\section*{Appendix: One-step energy lowering on enlarging the basis}

\subsection*{A wrong attempt}

The following attempt is wrong: it fails to orthogonalise the added functions to the old space. Its premises, Eqs.~\eqref{eq:blocks}--\eqref{eq:def}, are sound.

Take real functions and a closed shell with spin-summed density matrix $P$, Fock matrix $F=h+G[P]$ and electronic energy $E[P]=\operatorname{Tr}hP+\tfrac12\operatorname{Tr}PG[P]$. Here $h$ is the one-electron matrix and $G$ the Coulomb and exchange part, linear in $P$. The converged small-basis calculation supplies orthonormal canonical orbitals $p$, occupied ($i$) or virtual ($v$), whose energies form the diagonal matrix $\varepsilon$. The added functions $\lambda$ are orthonormal among themselves and linearly independent of the old space. Padding $P$ with zeros leaves the Fock operator unchanged, so in the basis $(p,\lambda)$ the Fock and overlap matrices are
\begin{equation}\label{eq:blocks}
F=\begin{pmatrix}\varepsilon&f\\ f^{T}&D\end{pmatrix},\qquad
S=\begin{pmatrix}1&s\\ s^{T}&1\end{pmatrix}.
\end{equation}
Since $E$ is quadratic in $P$,
\begin{equation}\label{eq:expand}
E[P+\delta P]-E[P]=\operatorname{Tr}F\,\delta P+\tfrac12\operatorname{Tr}\delta P\,G[\delta P].
\end{equation}
The one-step correction is defined as the linear term, with $P+\delta P$ obtained by doubly occupying the lowest eigenvectors of the fixed Fock operator. With their eigenvalues $\varepsilon_i'$,
\begin{equation}\label{eq:def}
\Delta E=\operatorname{Tr}F\,\delta P=2\sum_i(\varepsilon_i'-\varepsilon_i).
\end{equation}

The attempt diagonalises the matrix $F$ as it stands:
\begin{equation}\label{eq:fault}
FC=C\varepsilon',\qquad C^{T}C=1\qquad\text{(wrong)}.
\end{equation}
Let $A$ be the block of $F$ on the old virtual orbitals and added functions, with eigenvalues $\bar\varepsilon_a$ and orthonormal eigenvectors in the columns of $\bar U$. Since $F_{vi}=0$, second-order perturbation theory gives
\begin{equation}\label{eq:wrong}
\Delta E_{\mathrm w}=-2\sum_{ia}\frac{\bigl(\sum_\lambda\bar U_{\lambda a}f_{i\lambda}\bigr)^2}{\bar\varepsilon_a-\varepsilon_i}\qquad\text{(wrong)}.
\end{equation}
For a single added function, drop the index $\lambda$ on $f$ and $s$. The sum over $a$ is then $f_i^2[(A-\varepsilon_i)^{-1}]_{\lambda\lambda}$, and block inversion yields
\begin{equation}\label{eq:wrongone}
\Delta E_{\mathrm w}=-2\sum_i\frac{f_i^2}{D-\varepsilon_i-\sum_v f_v^2/(\varepsilon_v-\varepsilon_i)}\qquad\text{(wrong)}.
\end{equation}

\subsection*{The symptom}

Adding a constant $c$ to the one-electron potential turns $F$ into $F+cS$. Both $\varepsilon_i$ and $\varepsilon_i'$ rise by $c$, so Eq.~\eqref{eq:def} is unchanged. But $f_p$ becomes $f_p+cs_p$, and the numerator in Eq.~\eqref{eq:wrongone} becomes $(f_i+cs_i)^2$. The supposed lowering depends on the zero of energy.

The vectors of Eq.~\eqref{eq:fault} also change the electron count, by
\begin{equation}\label{eq:count}
\operatorname{Tr}S\,\delta P=4\sum_{i,p,\lambda}C_{pi}\,s_{p\lambda}\,C_{\lambda i}.
\end{equation}

\subsection*{The faulty line}

The fault is Eq.~\eqref{eq:fault}, which sets $s=0$. Orthonormality within each set does not make the two sets mutually orthogonal. Making the occupied sum of Fock expectation values stationary for orthonormal orbitals gives
\begin{equation}\label{eq:gen}
FC=SC\varepsilon',\qquad C^{T}SC=1.
\end{equation}
The element $f_{i\lambda}$ contains $\varepsilon_i s_{i\lambda}$, contributed by the component of $\lambda$ along orbital $i$ itself. Equation~\eqref{eq:wrong} counts this as coupling to a new direction.

\subsection*{The mended derivation}

Project all old orbitals, occupied and virtual, out of each added function:
\begin{equation}
|\tilde\lambda\rangle=|\lambda\rangle-\sum_p|p\rangle s_{p\lambda}.
\end{equation}
The projected functions have the overlap matrix $\sigma=1-s^{T}s$, positive definite by linear independence. With $X=\sigma^{-1/2}$,
\begin{equation}\label{eq:transform}
T=\begin{pmatrix}1&-sX\\0&X\end{pmatrix},\qquad T^{T}ST=1,\qquad
T^{T}FT=\begin{pmatrix}\varepsilon&gX\\ Xg^{T}&X\tilde DX\end{pmatrix},
\end{equation}
where
\begin{equation}\label{eq:g}
g=f-\varepsilon s,\qquad \tilde D=D-s^{T}f-f^{T}s+s^{T}\varepsilon s.
\end{equation}
The old orbitals, and hence $P$, are unchanged. Diagonalise the whole virtual block of $T^{T}FT$, obtaining eigenvalues $\varepsilon_a$ and orthonormal eigenvectors $U$. Because $F_{vi}=0$, the coupling passes through the orthogonalised added functions alone:
\begin{equation}
F_{ai}=\sum_\lambda U_{\lambda a}(gX)_{i\lambda}.
\end{equation}

Assume that all gaps $\varepsilon_a-\varepsilon_i$ are positive and large compared with the couplings. To first order, orbital $i$ acquires the amplitudes $t_{ai}=-F_{ai}/(\varepsilon_a-\varepsilon_i)$, so $\delta P_{ai}=\delta P_{ia}=2t_{ai}$. Orthonormality gives, at second order, $\delta P_{ii}=-2\sum_a t_{ai}^2$ and $\delta P_{aa}=2\sum_i t_{ai}^2$. The occupied and virtual Fock blocks are diagonal, so to second order
\begin{equation}\label{eq:right}
\Delta E\simeq\sum_{ia}\bigl[4F_{ai}t_{ai}+2(\varepsilon_a-\varepsilon_i)t_{ai}^2\bigr]
=-2\sum_{ia}\frac{|F_{ai}|^2}{\varepsilon_a-\varepsilon_i}\le0.
\end{equation}
For a single added function, block inversion now yields
\begin{equation}\label{eq:rightone}
\Delta E\simeq-2\sum_i\frac{g_i^2}{\tilde D-\varepsilon_i\sigma-\sum_v g_v^2/(\varepsilon_v-\varepsilon_i)}.
\end{equation}
Under $F\to F+cS$, $g$ is unchanged and $\tilde D\to\tilde D+c\sigma$, so couplings and gaps are invariant. The condition $C^{T}SC=1$ restores $\operatorname{Tr}S\,\delta P=0$.

\subsection*{Size of the error in a model of H$_2$O}

Represent the step from a triple-zeta subset to the full set for the process gas H$_2$O by an assumed number $n_b=2$ of identical, uncoupled blocks, one per O--H bond. Each holds one occupied orbital, one old virtual orbital and one added polarisation function. This structure and all entries are assumed, so the results are the model's: $\varepsilon_i=-20$~eV, $\varepsilon_v=5$~eV, $f_i=-3$~eV, $f_v=8$~eV, $D=80$~eV, $s_i=0.1$ and $s_v=0.5$.

These give $\sigma=0.74$, $g_i=-1.0$~eV, $g_v=5.5$~eV and $\tilde D=73.65$~eV. The corrections for both blocks together, in meV, are:
\begin{center}
\begin{tabular}{lrr}
\hline
 & $c=0$ & $c=10$ eV\\
\hline
Wrong, Eq.~\eqref{eq:wrongone} & $-369.5$ & $-171.6$\\
Mended, Eq.~\eqref{eq:rightone} & $-45.851$ & $-45.851$\\
Direct, Eqs.~\eqref{eq:gen} and \eqref{eq:def} & $-45.846$ & $-45.846$\\
\hline
\end{tabular}
\end{center}
At $c=0$ the attempt overstates the lowering by 324 meV, a factor of 8.06. The numerators contribute $(f_i/g_i)^2=9$ to this factor and the denominators $0.895$. By Eq.~\eqref{eq:count}, the wrong density carries 0.023 excess electrons. At $c=-f_i/s_i=30$~eV the wrong correction vanishes, while the mended one remains $-45.9$~meV.

The wrong correction is compared with the mended and direct ones in the figure, as a function of the shift $c$ in $F\to F+cS$, for $n_b=2$ blocks with the entries above held fixed. The mended and direct results are horizontal lines that coincide on this scale. The wrong one varies by hundreds of meV and touches zero at $c=30$~eV, so it overstates or understates the lowering according to the choice of the zero of energy.

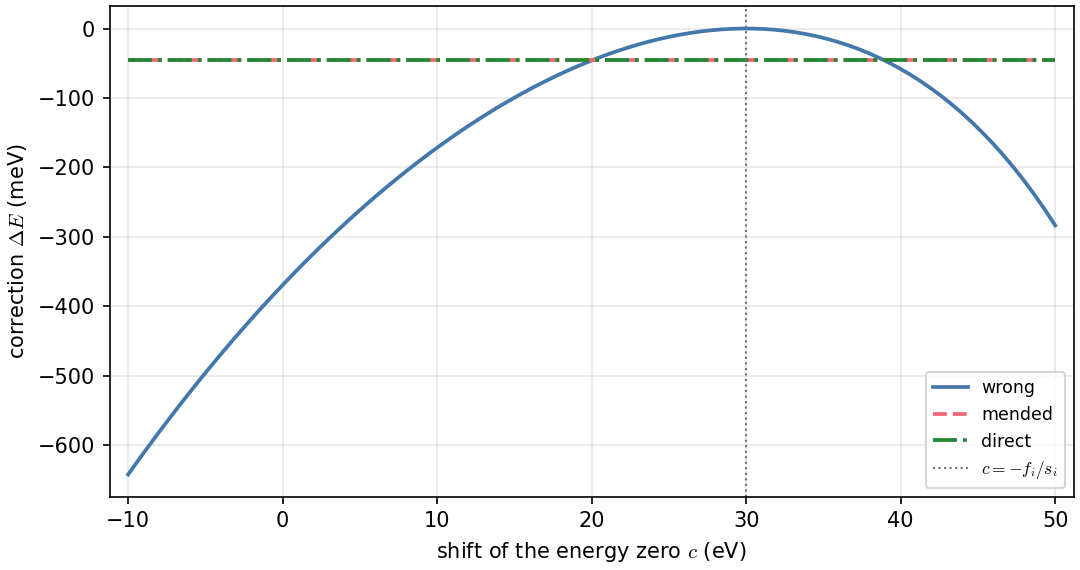

